\section*{Appendix: Material bound on a two-state reflector}

\subsection*{Problem}

A model reflector of Ge$_2$Sb$_2$Se$_4$Te$_1$ type is illuminated at 1550 nm with power $P=$ 1 mW. Its switchable film has the assumed refractive indices
\begin{equation}
n_1=3.3+0.01\,i\ \text{(amorphous)},\qquad n_2=5.0+0.35\,i\ \text{(crystalline)}.
\end{equation}
The reflector has one port carrying one mode, and its geometry is free. All other constituents are linear, passive, reciprocal and identical in both states. Find
(a) the upper limit on the bright-state reflectance if the other state is dark;
(b) the upper limit on the reflectance if switching changes the phase by $\pi$ at equal reflectance, and the least absorbed power;
(c) the field overlap in the film at the limit of (b).

\subsection*{Solution}

\paragraph{Conventions.} Fields are peak amplitudes with time factor $e^{-i\omega t}$, so loss means $\operatorname{Im}\varepsilon>0$, with $\varepsilon_j=n_j^2$. State $j$ has reflection amplitude $r_j$. Both states receive the same incident wave.

\paragraph{Reciprocity.} Maxwell's equations for the two states give
\begin{equation}
\nabla\cdot(\mathbf E_1\times\mathbf H_2-\mathbf E_2\times\mathbf H_1)
=-i\omega\varepsilon_0(\varepsilon_1-\varepsilon_2)\,\mathbf E_1\cdot\mathbf E_2
\end{equation}
inside the film and zero elsewhere. Integrate over the reflector. The remaining boundary is perfectly conducting, or periodic at normal incidence, and contributes nothing. At the port the transverse fields are $(1+r_j)\mathbf e$ and $(1-r_j)\mathbf h$, with real $\mathbf e,\mathbf h$ carrying power $P$ inwards. The outward flux is therefore
\begin{equation}
-2P\left[(1+r_1)(1-r_2)-(1+r_2)(1-r_1)\right]=-4P(r_1-r_2),
\end{equation}
and hence
\begin{equation}
r_1-r_2=\frac{i\omega\varepsilon_0(\varepsilon_1-\varepsilon_2)}{4P}\int_{\rm film}\mathbf E_1\cdot\mathbf E_2\,dV .
\end{equation}

\paragraph{Passivity.} The film absorbs no more than the total absorbed power:
\begin{equation}
\tfrac12\omega\varepsilon_0\operatorname{Im}\varepsilon_j\int_{\rm film}|\mathbf E_j|^2dV\le P(1-|r_j|^2).
\end{equation}
The Cauchy--Schwarz inequality bounds the squared overlap by the product of the two integrals of $|\mathbf E_j|^2$. Thus
\begin{equation}
|r_1-r_2|^2\le M(1-|r_1|^2)(1-|r_2|^2),\qquad
M=\frac{|\varepsilon_1-\varepsilon_2|^2}{4\operatorname{Im}\varepsilon_1\operatorname{Im}\varepsilon_2}.
\end{equation}

\paragraph{Material factor.} Squaring the indices gives
\begin{equation}
\varepsilon_1=10.89+0.0660\,i,\qquad
\varepsilon_2=24.88+3.50\,i,
\end{equation}
so $|\varepsilon_1-\varepsilon_2|=$ 14.40 and $M=$ 224.5, both dimensionless.

\paragraph{(a) Dark state.} Setting one amplitude to zero and the other reflectance to $R$ gives $R\le M(1-R)$, or
\begin{equation}
R\le\frac{M}{1+M}=0.9956.
\end{equation}

\paragraph{(b) Phase switching.} Here $r_2=-r_1$. With $\rho=|r_1|$ the bound becomes $2\rho\le\sqrt M(1-\rho^2)$, whose solution is
\begin{equation}
\rho\le\frac{\sqrt{1+M}-1}{\sqrt M}=0.9355,\qquad
R=\rho^2\le 0.8751.
\end{equation}
In each state the reflector absorbs at least $P(1-R_{\max})=$ 0.125 mW.

How strongly does each reflectance limit depend on the film material? The plot shows the limits of (a) and (b) against $M$, the only parameter they contain, with the value 224.5 for the assumed indices marked. Both rise with $M$, but the limit for phase switching stays below that for a dark state and approaches one more slowly.

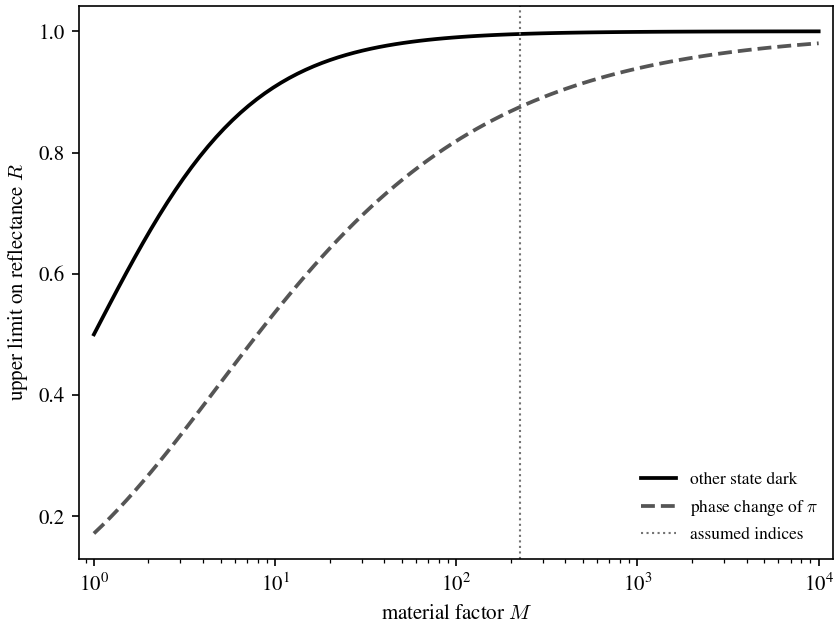

\paragraph{(c) Field overlap.} The angular frequency is $\omega=2\pi c/\lambda$. At the limit $|r_1-r_2|=2\rho$, and the reciprocity relation gives
\begin{equation}
\left|\int_{\rm film}\mathbf E_1\cdot\mathbf E_2\,dV\right|
=\frac{8P\rho}{\omega\varepsilon_0|\varepsilon_1-\varepsilon_2|}
=48.3\ \mathrm{V^2\,nm}.
\end{equation}
The unit follows from $\mathrm{W\,s\,m/F=V^2\,m}$. These values belong to the model with the assumed indices.